MARGIN COMMENTS ON THE ACTIVATION-ENERGY PLOT OF A SCHOTTKY CONTACT

The result. If the barrier of a contact on an n-type semiconductor follows φ_B(T) = φ₀ − aT, then ln(I_s/T²) plotted against 1/T is a straight line. Its slope is −qφ₀/k, so it yields φ₀ and not φ_B(T). Its intercept yields the apparent Richardson constant A_app = A* exp(qa/k) and not A*.

Symbols. q > 0 is the elementary charge, k the Boltzmann constant, h the Planck constant, T the absolute temperature and S the contact area. Barriers are in volts and a is in V/K; a > 0 means that the barrier falls on heating. The barrier is defined by qφ_B(T) = E_m(T) − E_F, where E_m is the conduction-band edge at the top of the barrier and E_F the Fermi level of the metal. Under forward bias V > 0 the electron quasi-Fermi level of the semiconductor lies qV above E_F. Forward current is counted positive.

Premises.
(P1) Current flows by electrons that pass over the barrier top with transmission 1. Tunnelling, recombination, leakage and hole currents are absent.
(P2) The states at the barrier top belong to N equivalent parabolic valleys. Each has a principal axis along the contact normal x and masses m_x, m_y, m_z that do not depend on T.
(P3) The electron quasi-Fermi level is flat from the semiconductor bulk to the barrier top, and q(φ_B − V) is many times kT, so that Boltzmann statistics apply.
(P4) The barrier is uniform over S and independent of V. V is the voltage across the barrier itself, with any series voltage drop subtracted.
(P5) φ_B(T) = φ₀ − aT with constant φ₀ and a throughout the measured temperature range.

[1] Beside “the barrier height in the exponent”: at which temperature?

At the temperature of the measurement. The emission current is a sum over states at one fixed T. An electron at the barrier top with momentum p has the energy

E = E_m(T) + p_x²/2m_x + p_y²/2m_y + p_z²/2m_z.

At zero bias its state has the occupation exp[−(E − E_F)/kT]. The part E_m(T) − E_F = qφ_B(T) is the same for all states in the sum, so exp[−qφ_B(T)/kT] comes out as a factor. No derivative of φ_B with respect to T appears at this stage. It enters later, when currents taken at different temperatures are compared.

[2] Beside “the Richardson constant A*”: where does T² come from?

Phase space holds 2/h³ states per valley and unit volume, the 2 being for spin. The current density of electrons that cross towards the metal at V = 0 is therefore

J_s = (2qN/h³) exp(−qφ_B/kT) ∫∫∫ (p_x/m_x) exp[−(p_x²/2m_x + p_y²/2m_y + p_z²/2m_z)/kT] dp_x dp_y dp_z,

with p_x from 0 to ∞ and p_y, p_z from −∞ to ∞. The integral is a product of three.

Normal motion: put ε = p_x²/2m_x, so that dε = (p_x/m_x) dp_x. The integral becomes ∫₀^∞ exp(−ε/kT) dε = kT, and m_x drops out.

Transverse motion: the two Gaussian integrals give √(2πm_y kT) and √(2πm_z kT), with the product 2πkT √(m_y m_z).

Hence

J_s = A* T² exp(−qφ_B/kT), A* = 4πqNk² √(m_y m_z)/h³. (1)

One power of T comes from the normal motion and half a power from each transverse direction. By (P2), A* is a constant.

[3] Beside “the saturation current I_s”: how is it obtained from a forward current?

With bias V, the occupation on the semiconductor side becomes exp[−(E − E_F − qV)/kT]. The flux towards the metal is thus multiplied by exp(qV/kT). The opposite flux starts from states filled according to E_F and meets the barrier φ_B(T), which by (P4) does not change with V. It therefore keeps its value at V = 0, where the net current vanishes and the two fluxes are equal. With I_s = S J_s,

I = I_s [exp(qV/kT) − 1], (2)
I_s = S A* T² exp[−qφ_B(T)/kT]. (3)

Each forward reading at known V and T gives I_s = I/[exp(qV/kT) − 1].

[4] Beside “plot ln(I_s/T²) against 1/T”: the substitution in full.

A logarithm needs a pure number. Let C = 1 A/K² and define

x = 1/T, y = ln[I_s/(C T²)].

Equation (3) gives

y = ln(S A*/C) − (q/k) φ_B x.

Now insert φ_B = φ₀ − aT = φ₀ − a/x. The product φ_B x equals φ₀x − a, because the factor T in aT cancels the factor 1/T in the exponent. Therefore

y = [ln(S A*/C) + qa/k] − (qφ₀/k) x. (4)

The bracket and the coefficient of x are both constants, so the plot is a straight line with

slope = −qφ₀/k,
intercept = ln(S A_app/C), A_app = A* exp(qa/k). (5)

The sign of the exponent follows from two minus signs: the one in the Boltzmann factor and the one in −aT. For a > 0 the apparent constant exceeds A*, and for a < 0 it lies below A*.

The intercept is the value of the line (4) at x = 0. It is an algebraic continuation of the line and does not require the contact to obey (P5) outside the measured range. Likewise φ₀ is the value at T = 0 of the straight line that describes the barrier in that range. It equals the actual barrier at T = 0 if (P5) extends down to there.

[5] Beside “the slope gives the barrier”: what is lost by treating φ_B as constant?

Differentiate y for any smooth φ_B(T), without using (P5):

dy/dx = −(q/k) [φ_B + x dφ_B/dx].

Since T = 1/x, dT/dx = −1/x² = −T². The second term is then x dφ_B/dx = −T dφ_B/dT, and

−(k/q) dy/dx = φ_B − T dφ_B/dT. (6)

The right-hand side is the value at T = 0 of the tangent drawn to the curve φ_B(T) at the temperature T. For the linear law dφ_B/dT = −a, and (6) gives φ₀ − aT + aT = φ₀ at every T. Reading the slope as φ_B(T) drops the second term and makes an error of aT.

[6] Beside “draw the line through the points”: does the result need a derivative?

It does not. Take two temperatures T₁ < T₂ with barriers φ₁ and φ₂. The chord between the two points of the plot gives

−(k/q)(y₁ − y₂)/(x₁ − x₂) = (φ₁/T₁ − φ₂/T₂)/(1/T₁ − 1/T₂) = (T₂φ₁ − T₁φ₂)/(T₂ − T₁). (7)

The last step multiplies numerator and denominator by T₁T₂. The straight line through (T₁, φ₁) and (T₂, φ₂) has at T = 0 the value φ₁ − T₁(φ₂ − φ₁)/(T₂ − T₁), which is the same expression. A chord in the activation plot is thus a linear extrapolation of the barrier to T = 0.

An unweighted least-squares line through n points is covered too. Write Σ_{i<j} for the sum over all pairs. Multiplying out gives

Σ_{i<j} (x_i − x_j)(y_i − y_j) = n Σ x_i y_i − (Σ x_i)(Σ y_i),

and the same with y replaced by x. The ratio of the two right-hand sides is the least-squares slope. That slope is therefore the mean of all chord slopes with the weights (x_i − x_j)². Under (P5) every chord yields φ₀, and so does the mean.

[7] Beside “the plot is straight, so the barrier is constant”: does this follow?

It does not, because (4) is straight for every value of a. Moreover, I_s cannot tell a change of a from a change of A*. Replace A* by A* exp(s) and a by a − sk/q, with any number s. Then

A* exp(s) exp[q(a − sk/q)/k] = A* exp(qa/k),

and I_s is unchanged at all temperatures. The line determines φ₀ and the product S A* exp(qa/k). To separate the factors, S and A* must come from elsewhere, or a must come from a barrier measurement that does not use A*.

[8] Beside “insert A* and solve for the barrier”: what does this second route yield?

With S and A* known, (3) can be solved at each single temperature:

φ_B(T) = (kT/q) ln(S A* T²/I_s). (8)

This is the barrier at T, and it differs from the slope value by aT. The two routes agree once (5) is used in the form

a = (k/q) ln(A_app/A*). (9)

Two mixtures of the routes go wrong in a definite way.

First, put A_app in place of A* in (8). The result is φ_B(T) + (kT/q)(qa/k) = φ_B(T) + aT = φ₀ at every temperature. The barrier then looks constant although it is not.

Second, put φ₀ from the slope together with the true A* into (3). The predicted current is S A* T² exp(−qφ₀/kT) = I_s exp(−qa/k). For a > 0 it is too small by the factor exp(qa/k) at every temperature.

If the value used for A* is f times the true one, (8) gives φ_B(T) + (kT/q) ln f. The extracted coefficient becomes a − (k/q) ln f, while φ₀ stays as it was.

[9] Beside “zero-temperature barrier”: what if φ_B(T) is curved?

Replace (P5) by φ_B(T) = φ₀₀ − bT² with b > 0, so that the actual barrier at T = 0 is φ₀₀. Equation (6) gives

φ_B − T dφ_B/dT = φ₀₀ − bT² + 2bT² = φ₀₀ + bT²,

and the chord (7) gives

[T₂(φ₀₀ − bT₁²) − T₁(φ₀₀ − bT₂²)]/(T₂ − T₁) = φ₀₀ + bT₁T₂.

Both lie above φ₀₀. In this model the plot returns the extrapolated value of a tangent or chord, which exceeds the barrier at every temperature, T = 0 included.

[10] Beside “divide by T² first”: what if ln I_s is plotted instead?

Then ln(T²) = −2 ln x is added to y, and its derivative with respect to x is −2/x = −2T. The local slope becomes −qφ₀/k − 2T, and the energy read from it is

−k d(ln I_s)/d(1/T) = qφ₀ + 2kT.

It depends on T, so this plot is curved even when (P5) holds.

[11] Beside “the same plot may be made at constant forward bias”: what does its slope mean?

Use (2) at fixed V and plot ln(I/T²), with I and T² in the units of C. The added term is ln[exp(qVx/k) − 1], with the derivative (qV/k)/[1 − exp(−qVx/k)]. The slope multiplied by −k/q is

φ₀ − V/[1 − exp(−qV/kT)]. (10)

For qV many times kT this tends to φ₀ − V. For V → 0 it tends to φ₀ − kT/q, because the current is then I_s qV/kT and carries an extra factor 1/T. In both limits φ₀ appears, not φ_B(T). Dividing each reading by exp(qV/kT) − 1 before plotting removes the bias term and restores (4).

[12] Beside “slope and intercept are read off”: are their errors independent?

A least-squares line passes through the centroid (x̄, ȳ), so its intercept is ȳ minus the slope times x̄. Suppose that errors in the readings leave ȳ unchanged but raise the extracted φ₀ by δ. The slope changes by −qδ/k, and the intercept therefore changes by +qδx̄/k. With T_h = 1/x̄, the harmonic mean of the measurement temperatures, A_app is multiplied by

exp(qδ/kT_h). (11)

By (9) the extracted a rises by δ/T_h. The reconstructed barrier is

φ₀ + δ − (a + δ/T_h)T = φ_B(T) + δ(1 − T/T_h).

The error vanishes at T = T_h. An error of this kind leaves the barrier at T_h intact and tilts the line φ_B(T) about that point.

[13] Beside “example”: a model contact of the kind Ti on n-type 4H-SiC.

Assumed parameters of the model are φ₀ = 1.25 V, a = 0.2 mV/K and A* = 150 A/(cm² K²). The contact is a disc of diameter 0.2 mm, hence S = 3.14 × 10⁻⁴ cm². The results below belong to this model and are not measured properties of the material pair.

Equation (3) at four temperatures gives:

T = 300 K: φ_B = 1.190 V, I_s = 4.33 × 10⁻¹⁷ A, y = −49.086
T = 400 K: φ_B = 1.170 V, I_s = 1.37 × 10⁻¹¹ A, y = −36.998
T = 500 K: φ_B = 1.150 V, I_s = 3.02 × 10⁻⁸ A, y = −29.745
T = 600 K: φ_B = 1.130 V, I_s = 5.47 × 10⁻⁶ A, y = −24.910

The ratio qφ_B/kT = qφ₀/kT − qa/k falls with rising T, so its smallest value in the list is the one at 600 K, which is 21.9. At the barrier top and zero bias, the Boltzmann factor exceeds the Fermi function by the fraction exp(−qφ_B/kT), here 3.2 × 10⁻¹⁰. This supports the use of Boltzmann statistics in (P3) at zero bias.

Now treat the four currents as data. The least-squares line of y against 1/T has the slope −14506 K and the intercept −0.7341. From these,

φ₀ = −(k/q) × slope = 1.250 V,
A_app = (C/S) exp(intercept) = 1530 A/(cm² K²).

The slope value lies 60 mV above the barrier at 300 K and 120 mV above the barrier at 600 K. The apparent constant is 10.2 times the A* that was put in, and this factor is exp(qa/k).

The gap between the slope value and the barrier widens in proportion to T and closes only at T = 0, where the line φ₀ − aT, continued below the lowest listed temperature, meets the slope value. Plotted against temperature are the φ₀ read from the slope and the model barrier φ_B(T), with φ₀ = 1.25 V and a = 0.2 mV/K held fixed; the points mark the four barriers of the list.

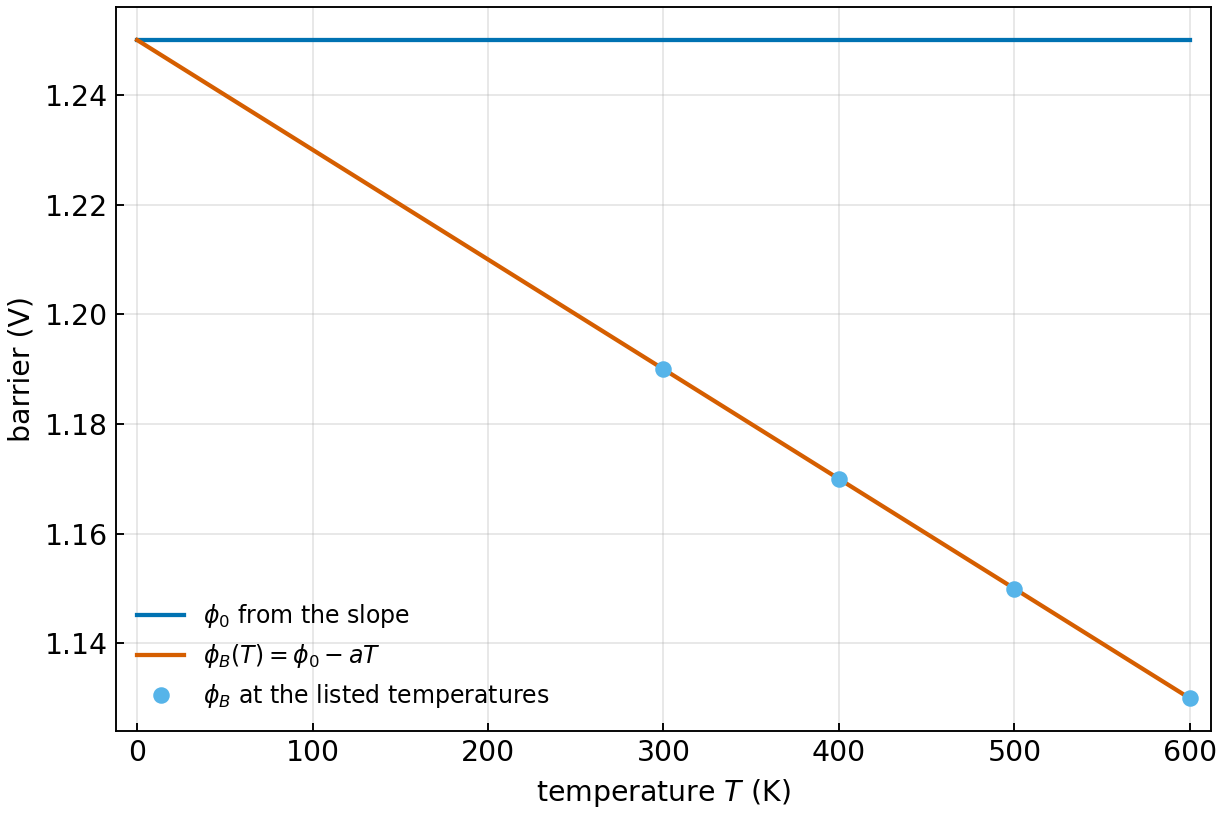

With A* known, (9) returns a = 0.200 mV/K, and φ₀ − aT then gives φ_B = 1.190 V at 300 K, as in the list.

For the sensitivity to errors, the harmonic mean temperature is T_h = 421 K. A slope misread by δ = 10 mV with the centroid unchanged multiplies A_app by 1.32 according to (11), and shifts the extracted a by 0.0238 mV/K.